# Charge-sharing signal of a one-transistor DRAM cell

## Model and conventions

The cell consists of a capacitor $C_s$ between a storage node and a plate, and an n-channel access transistor between the storage node and the bit line. The gate of the transistor is the word line. I measure all voltages from ground and write $V_s$ for the storage node, $V_b$ for the bit line and $V_{DD}$ for the supply.

Before a read, the storage node stands at $V_{\rm cell}$. The bit line has been precharged to $V_{\rm pre}$ and then disconnected from its source, so that it floats. At $t=0$ the word line steps up to $V_{WL}$. I define the signal $\Delta V$ as the final bit-line voltage minus $V_{\rm pre}$, so a rising bit line gives a positive signal.

I work under four premises.

- **P1.** $C_s$ is constant, and the plate is held at a fixed voltage $V_P$.
- **P2.** The bit line is a single equipotential node with constant capacitances to conductors at fixed voltages. Their sum is $C_b$.
- **P3.** The access transistor carries current between the two nodes and stores no charge. The selected word line has no capacitive coupling to either node.
- **P4.** During a read no other current reaches either node, and the transistors of the other cells on the line are off.

## Problem 1. The charge balance

*Suppose that the two nodes end at a common voltage. Find that voltage, the signal and the charge that passes through the transistor. What does a second read give if the cell is not rewritten?*

**Solution.** The charge on the storage node is $C_s(V_s-V_P)$. If the bit line has capacitances $C_k$ to conductors at fixed voltages $V_k$, its charge is

$$\sum_k C_k(V_b-V_k)=C_bV_b-\sum_k C_kV_k .$$

By P3 and P4, whatever charge leaves one node arrives on the other, so the sum of the two charges is conserved. The terms in $V_P$ and $V_k$ are the same before and after and cancel. At every instant of the read I therefore have

$$C_sV_s+C_bV_b=C_sV_{\rm cell}+C_bV_{\rm pre}. \tag{1}$$

Setting $V_s=V_b=V_f$ gives the final voltage as a mean weighted by the capacitances:

$$V_f=\frac{C_sV_{\rm cell}+C_bV_{\rm pre}}{C_s+C_b}. \tag{2}$$

When I subtract $V_{\rm pre}$, the terms $C_bV_{\rm pre}$ cancel in the numerator, and

$$\boxed{\Delta V=(V_{\rm cell}-V_{\rm pre})\,\frac{C_s}{C_s+C_b}} \tag{3}$$

I call the capacitance factor the transfer ratio,

$$r=\frac{C_s}{C_s+C_b}=\frac{1}{1+C_b/C_s},\qquad 0<r<1 .$$

The plate voltage does not appear in the signal. The charge delivered to the bit line is

$$q=C_b\,\Delta V=C_{\rm ser}(V_{\rm cell}-V_{\rm pre}),\qquad C_{\rm ser}=\frac{C_sC_b}{C_s+C_b},$$

where $C_{\rm ser}$ is the series combination of the two capacitances.

The read leaves the cell at $V_f$, so its distance from $V_{\rm pre}$ has shrunk by the factor $r$. If I turn the transistor off, precharge the line again and repeat the read, equation (3) gives $r^2(V_{\rm cell}-V_{\rm pre})$. The $n$th such read gives $r^n(V_{\rm cell}-V_{\rm pre})$, which tends to zero. To keep the signal the same from read to read, I have to rewrite the cell after each one.

## Problem 2. Reaching the common voltage

*Model the transistor by the square law with a constant threshold $V_T$ and a gain factor $\beta$. With $U=V_{WL}-V_T$, the current from the storage node to the bit line is*

$$I=\frac{\beta}{2}\left[(U-V_b)_+^2-(U-V_s)_+^2\right], \tag{4}$$

*where $(x)_+=\max(x,0)$. Show that the voltages equalise if $V_{\rm cell}$ and $V_{\rm pre}$ both lie below $U$. Find the time at which the bit line has developed a fraction $\eta$ of its signal, with $0<\eta<1$.*

**Solution.** I follow the difference $D=V_s-V_b$, which starts at $D_0=V_{\rm cell}-V_{\rm pre}$. While both nodes are below $U$, the difference of squares in (4) factors as

$$I=\beta D\left(U-\frac{V_s+V_b}{2}\right).$$

The bracket is positive, so the current has the sign of $D$. The higher node falls and the lower node rises, which keeps both between their starting values and hence below $U$. From $C_s\dot V_s=-I$ and $C_b\dot V_b=I$ I get

$$\dot D=-\frac{I}{C_s}-\frac{I}{C_b}=-\frac{I}{C_{\rm ser}} .$$

The bracket is at least $U-\max(V_{\rm cell},V_{\rm pre})$, a positive constant. Thus $|D|$ decays at least exponentially, and the common voltage supposed in Problem 1 is the long-time limit.

For the time course I solve (1) together with $V_s-V_b=D$:

$$V_s=V_f+(1-r)D,\qquad V_b=V_f-rD .$$

The mean of the two voltages is $V_f+(1-2r)D/2$. Inserting it in the current leaves an equation for $D$ alone,

$$\dot D=-\frac{D\,(1-\kappa D)}{\tau},\qquad \tau=\frac{C_{\rm ser}}{\beta(U-V_f)},\qquad \kappa=\frac{1-2r}{2(U-V_f)} . \tag{5}$$

The factor $1-\kappa D$ is the bracket divided by $U-V_f$, so it stays positive. I separate the variables with

$$\frac{1}{D(1-\kappa D)}=\frac1D+\frac{\kappa}{1-\kappa D}$$

and integrate from $D_0\neq0$ to $D$:

$$t=\tau\ln\frac{D_0\,(1-\kappa D)}{D\,(1-\kappa D_0)} .$$

Since $V_f=V_{\rm pre}+rD_0$, the bit line has moved by $V_b-V_{\rm pre}=r(D_0-D)$ at this time. It has covered the fraction $\eta$ of its signal when $D=(1-\eta)D_0$, that is, at

$$t_\eta=\tau\ln\frac{1-(1-\eta)\kappa D_0}{(1-\eta)(1-\kappa D_0)} . \tag{6}$$

The transistor parameters enter this time through $\tau$ and $\kappa$. They drop out of the settled signal (3) as long as both starting voltages lie below $U$.

## Problem 3. The levels that can be written

*During a write, a driver holds the bit line at $0$ or at $V_{DD}$ while the word line is at $V_{WL}$. Find a condition on $V_{WL}$ under which the cell approaches both of these levels exponentially, starting from any voltage between them.*

**Solution.** The bit-line voltage is now fixed, and the storage node obeys $C_s\dot V_s=-I$ with the current (4). I first take $U>V_{DD}$. For a high level I put $V_b=V_{DD}$ and follow the shortfall $w=V_{DD}-V_s$:

$$\dot w=-\frac{\beta}{C_s}\,w\left(U-V_{DD}+\frac w2\right).$$

The shortfall decays to zero at a rate of at least $\beta(U-V_{DD})/C_s$. For a low level I put $V_b=0$:

$$\dot V_s=-\frac{\beta}{C_s}\,V_s\left(U-\frac{V_s}{2}\right).$$

The storage node decays to zero at a rate of at least $\beta(U-V_{DD}/2)/C_s$.

Next I take $0<U\le V_{DD}$ and try to write a high level into a cell that starts at zero. The first term of (4) vanishes, and the gap $y=U-V_s$ obeys $\dot y=-\beta y^2/(2C_s)$ with $y(0)=U$. Its solution is

$$y(t)=\left(\frac1U+\frac{\beta t}{2C_s}\right)^{-1}.$$

The cell then tends to $U$, with a gap that falls as $1/t$ at long times, and for $U<V_{DD}$ it does not reach the supply. The condition I need is therefore

$$V_{WL}>V_{DD}+V_T . \tag{7}$$

From here on I impose (7) and take each write as fully settled. The stored levels are then the full levels $V_H=V_{DD}$ and $V_L=0$. Condition (7) also places every cell and precharge voltage between $0$ and $V_{DD}$ below $U$, so the premise of Problem 2 is met.

## Problem 4. The precharge voltage and the symmetric signal

*A sense amplifier compares the settled bit line with a reference that stays at $V_{\rm pre}$. For stored levels $V_H>V_L$, choose $V_{\rm pre}$ so that the smaller of the two sensing margins is as large as possible. Evaluate the signals for full levels.*

**Solution.** Equation (3) gives the two signals

$$\Delta V_H=r\,(V_H-V_{\rm pre}),\qquad \Delta V_L=r\,(V_L-V_{\rm pre}).$$

A correct decision needs the first to be positive and the second negative, so I define the margins as $\Delta V_H$ and $-\Delta V_L$. Their sum,

$$\Delta V_H-\Delta V_L=r\,(V_H-V_L),$$

does not depend on the precharge voltage. Changing $V_{\rm pre}$ thus takes from one margin what it adds to the other. The smaller of two numbers with a fixed sum is at most half of that sum, and it reaches this bound when the two are equal. Equating the margins gives

$$V_{\rm pre}=\frac{V_H+V_L}{2}.$$

For full levels this is the half-supply precharge $V_{\rm pre}=V_{DD}/2$. Then $V_{\rm cell}-V_{\rm pre}=\pm V_{DD}/2$, and (3) becomes

$$\boxed{\Delta V=\pm S,\qquad S=\frac{V_{DD}/2}{1+C_b/C_s}} \tag{8}$$

with the plus sign for a stored high level. This result holds under P1 to P4, with full cell levels, half-supply precharge and completed charge sharing.

At a given supply, $S$ depends on the two capacitances through their ratio. It falls monotonically as $C_b/C_s$ grows, from the limit $V_{DD}/2$ at $C_b/C_s\to0$ through $V_{DD}/4$ at $C_b=C_s$.

## Problem 5. The two capacitances of a trench array

*Express $C_s$ through the dimensions of a cylindrical trench and $C_b$ through the number $N$ of cells on the line. By what fraction does the signal fall if the trench is shallower by a fraction $\delta$?*

**Solution.** I model the storage node as a conducting cylinder of radius $a$ and length $H$, the depth of the trench. A dielectric of thickness $d$ and relative permittivity $\varepsilon_r$ separates it from the surrounding plate. In this model both electrodes are ideal conductors, the field is radial, and the capacitance is that of the side wall.

For a charge $Q$ on the cylinder, Gauss's law gives the field at radius $\rho$ in the dielectric as $Q/(2\pi\varepsilon_r\varepsilon_0H\rho)$, where $\varepsilon_0$ is the vacuum permittivity. The voltage across the dielectric is

$$\int_a^{a+d}\frac{Q\,d\rho}{2\pi\varepsilon_r\varepsilon_0H\rho}=\frac{Q}{2\pi\varepsilon_r\varepsilon_0H}\ln\left(1+\frac da\right),$$

and dividing $Q$ by it gives

$$C_s=\frac{2\pi\varepsilon_r\varepsilon_0H}{\ln(1+d/a)} . \tag{9}$$

The capacitance grows in proportion to the depth, while the opening of the trench keeps its area $\pi(a+d)^2$.

On the bit line I assign a capacitance $c_b$ to each cell, for its contact and its length of wire. I add a fixed part $C_0$ for the sense input and the precharge device. By P4 the storage capacitors of the unselected cells are disconnected and do not count, so

$$C_b=C_0+Nc_b . \tag{10}$$

A trench of depth $(1-\delta)H$ has the capacitance $(1-\delta)C_s$. Its transfer ratio is

$$r'=\frac{(1-\delta)C_s}{(1-\delta)C_s+C_b}=\frac{(1-\delta)\,r}{1-\delta r},$$

and the fractional loss of signal is

$$1-\frac{r'}{r}=\frac{\delta\,(1-r)}{1-\delta r} . \tag{11}$$

For $0<\delta<1$ this loss decreases as $r$ increases, since its derivative with respect to $r$ is $-\delta(1-\delta)/(1-\delta r)^2$. Shortening the line therefore both raises the signal and reduces its relative sensitivity to the trench depth.

## Problem 6. Line length and hold time

*Let the sense amplifier require a settled signal of magnitude at least $V_{\min}$, with $0<V_{\min}<V_{DD}/2$. Find the largest number of cells per line for freshly written levels. Then let the storage node lose a constant current $I_L$ between accesses for as long as its voltage is positive, and find how long a high level stays readable.*

**Solution.** With (8), the requirement $S\ge V_{\min}$ reads $1+C_b/C_s\le V_{DD}/(2V_{\min})$. I insert (10) and solve for $N$:

$$N\le N_*=\frac{1}{c_b}\left[C_s\left(\frac{V_{DD}}{2V_{\min}}-1\right)-C_0\right]. \tag{12}$$

Provided $N_*\ge1$, the largest admissible number of cells is its integer part.

Under the stated leakage a low level stays at zero and keeps its signal $-S$. A high level has fallen to $V_{\rm cell}=V_{DD}-I_Lt_w/C_s$ after a waiting time $t_w$. This is no longer a full level, so I return to (3), with $V_{\rm pre}=V_{DD}/2$:

$$\Delta V_H(t_w)=\frac{C_sV_{DD}/2-I_Lt_w}{C_s+C_b} . \tag{13}$$

The numerator is the initial charge excess over the precharge level, less the charge that has leaked away. Setting (13) equal to $V_{\min}$ gives the hold time

$$t_{\rm hold}=\frac{C_sV_{DD}/2-V_{\min}(C_s+C_b)}{I_L}=\frac{V_{\min}c_b}{I_L}\,(N_*-N). \tag{14}$$

At that moment the cell stands at $V_{DD}/2+V_{\min}/r$, which is positive, so the leakage premise has held throughout the wait. Each cell added to the line costs the same amount $V_{\min}c_b/I_L$ of hold time, and the hold time vanishes at $N=N_*$.

## Problem 7. A deep-trench embedded DRAM with a 64-cell local bit line

*A local bit line carries $N$ = 64 cells and is precharged to half of a supply of 1.0 V. Use the following assumed parameters, which define a model array; all results below belong to this model.*

| Assumed parameter | Value |
|---|---|
| Radius of the storage electrode, $a$ | 40 nm |
| Dielectric thickness, $d$ | 5 nm |
| Relative permittivity, $\varepsilon_r$ | 10 |
| Trench depth, $H$ | 4 µm |
| Bit-line capacitance per cell, $c_b$ | 0.08 fF |
| Fixed bit-line capacitance, $C_0$ | 1 fF |
| Word-line voltage, $V_{WL}$ | 1.7 V |
| Threshold voltage, $V_T$ | 0.5 V |
| Gain factor, $\beta$ | 100 µA/V² |
| Required signal, $V_{\min}$ | 100 mV |
| Leakage current, $I_L$ | 10 pA |

*Find (a) the signal, (b) the time to develop the fraction $\eta$ = 0.9 of it, and (c) the high-level signal after a wait of 0.2 ms, together with the hold time. (d) Compare with lines two, four and eight times as long, and evaluate a loss of trench depth of $\delta$ = 0.2 for the shortest and the longest of these lines.*

**Solution.** (a) Equations (9) and (10) give $C_s$ = 18.9 fF and $C_b$ = 6.12 fF. The line has less capacitance than the cell: $C_b/C_s$ = 0.324, and the transfer ratio is $r$ = 0.755. The voltage $U$ = 1.20 V exceeds the supply, so (7) holds and the cell stores full levels. Equation (8) then gives

**$\Delta V$ = ±378 mV.**

From its precharge level of 500 mV, the bit line rises to 878 mV for a stored high level and falls to 122 mV for a stored low level. In either case a charge of magnitude 2.31 fC passes through the transistor. The signal exceeds the required $V_{\min}$ by a factor of 3.78. A second read without rewriting would give a magnitude of $rS$ = 285 mV.

(b) The series capacitance is 4.62 fF. I evaluate (5) and (6) with $D_0=\pm V_{DD}/2$ and the two final voltages from part (a).

| Stored level | $U-V_f$ (V) | $\tau$ (ps) | $\kappa D_0$ | $t_\eta$ (ps) |
|---|---|---|---|---|
| High | 0.322 | 143 | −0.396 | 288 |
| Low | 1.08 | 42.9 | 0.118 | 104 |

The two signals are equal in magnitude, but the high level takes 2.78 times as long to develop. Its nodes settle closer to $U$, which leaves the transistor less gate overdrive and lengthens $\tau$. The high level therefore sets the wait of 288 ps after which both signals have reached the fraction $\eta$.

(c) After 0.2 ms a high level has fallen to 894 mV, and (13) gives a signal of 298 mV, still above $V_{\min}$. By (14) the signal reaches $V_{\min}$ at $t_{\rm hold}$ = 0.695 ms. A stored high level has to be read and rewritten within this interval.

(d) I keep the cell fixed and change $N$ in (8), (10) and (14).

| $N$ | $C_b$ (fF) | $C_b/C_s$ | $S$ (mV) | $t_{\rm hold}$ (ms) |
|---|---|---|---|---|
| 64 | 6.12 | 0.324 | 378 | 0.695 |
| 128 | 11.2 | 0.595 | 313 | 0.643 |
| 256 | 21.5 | 1.14 | 234 | 0.541 |
| 512 | 42.0 | 2.22 | 155 | 0.336 |

By (12), freshly written levels remain readable up to 932 cells per line. By (11), the shallower trench loses 5.76 % of its signal on the 64-cell line and 14.7 % on the 512-cell line.

In this model the 64-cell local bit line thus delivers ±378 mV, which is 75.5 % of the limit $V_{DD}/2$. Compared with a line eight times as long, it has 2.43 times the signal and 2.07 times the hold time.

The signal levels off on short lines, where $C_b$ is small compared with $C_s$, and $S$ has dropped to half of its limit $V_{DD}/2$ near $N$ = 224, where $C_b=C_s$. I plot the settled signal against $N$ at $V_{DD}$ = 1.0 V, with the other parameters as in the table, for a freshly written level, for a fresh level in a trench shallower by $\delta$ = 0.2, and for a high level after a wait of 0.2 ms at the full depth. The wait removes the same fraction of the signal on every line, 21.2 %, whereas the shallower trench costs a fraction that grows with the length of the line.

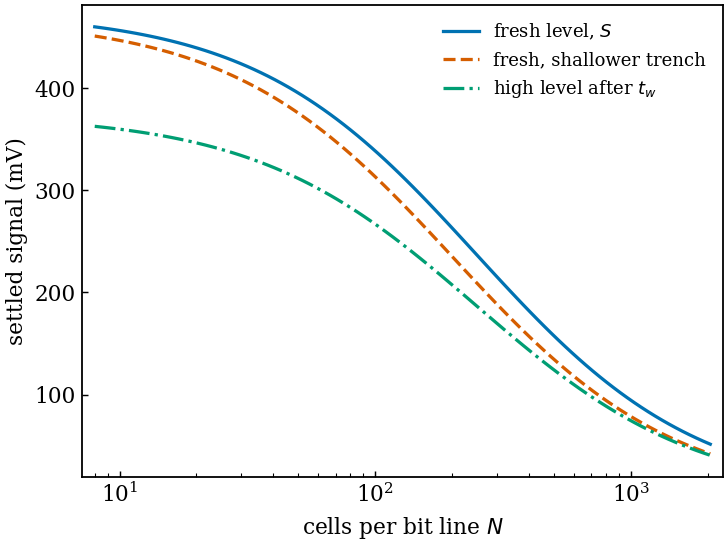

